# Prediction: the same two molecules inside a metal shell

The two curves show how the static polarizability $\alpha$ in the random-phase approximation (RPA) depends on the gap $\Delta$ put into it. Both systems are two-level models: H$_2$ in a minimal basis, and a $\pi$ bond with chosen parameters. Neither gives converged molecular values. Each curve is divided by the result of the Bethe–Salpeter equation (BSE), which adds the electron–hole attraction that the RPA lacks.

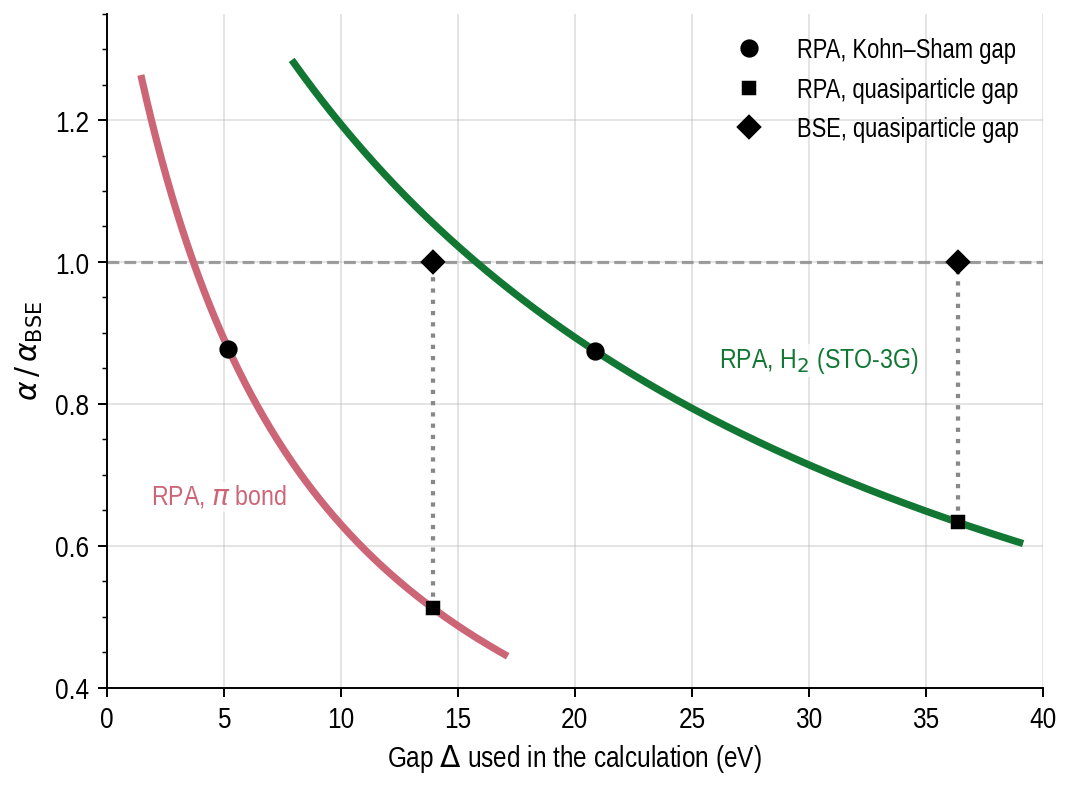

**The change.** Put each unit at the centre of a grounded, instantly responding metal sphere of radius 3.6 Å. Assume that no orbital overlaps the metal, and let $\alpha$ be the response to the field acting on the unit inside. What would the figure look like?

**What the shell does.** A unit charge at the centre induces a constant potential inside the sphere. The interaction between two net charges therefore drops by

$$P=\frac{14.4\ \text{eV Å}}{3.6\ \text{Å}}=4.0\ \text{eV}.$$

The quasiparticle gap, the cost of adding an electron to one copy of the unit and removing one from another, shrinks by $P$. The attraction between an electron and a hole on the same unit weakens by the same $P$. The Kohn–Sham gap stays put, because a constant potential moves both levels equally.

A neutral excitation has no net charge for the shell to act on, only a transition dipole. Its image lowers the self-repulsion $K$ of the transition density by about 0.14 eV out of 1.76 eV in the $\pi$ bond, and by less in H$_2$. I neglect this.

**Predicted figure.**

- Both curves and both circles stay where they are.
- The diamonds slide 4 eV to the left along the dashed line. In the BSE, the smaller gap and the weaker attraction cancel, so $\alpha_{\rm BSE}$ is unchanged.
- The squares also move 4 eV to the left, but they must stay on their curves, so they climb. The dotted lines get shorter.

For the $\pi$ bond, the new square lies almost on the vertical grid line at 10 eV. The height of the salmon curve there is the predicted ratio. The green square should climb less than half as far, since its curve is much flatter at that end.

So the shell brings the RPA with a quasiparticle gap closer to the BSE, although the BSE response itself has not moved. What shrinks is the attraction that this RPA leaves out.

**Reading off the attraction.** That missing attraction isn't plotted as a quantity, but it can be measured on the figure. In these models $\alpha$ is inversely proportional to an energy denominator:

$$D_{\rm RPA}(\Delta)=\Delta+4K,\qquad D_{\rm BSE}=\Delta_{\rm QP}+4K-M.$$

Here $\Delta_{\rm QP}$ is the quasiparticle gap and $M$ is the total electron–hole attraction that enters the static response. The RPA curve crosses the dashed line where the two denominators are equal, at $\Delta=\Delta_{\rm QP}-M$. Hence $M$ is the horizontal distance from a diamond to the point where its own curve crosses 1.

For the $\pi$ bond, the diamond is near 14 eV and the crossing near 3.7 eV, so $M\approx10$ eV without the shell. Inside it, the diamond moves and the crossing does not, which leaves

$$M_{\rm shell}\approx 6\ \text{eV}.$$

The same construction on the green curve gives the value for H$_2$ in the shell: find the crossing, measure to the diamond, and subtract 4 eV. The result should be more than twice that of the $\pi$ bond. The shell therefore removes a much larger share of the attraction in the $\pi$ bond than in H$_2$.

**What would test the prediction.** Repeat the calculation with the shell's image interaction included. Apart from the small dipole correction, the circles should not move, and each square should land on the curve already drawn. A square well off its curve would mean that the shell acts on more than the net charges, for instance because the potential it induces varies noticeably across the orbitals.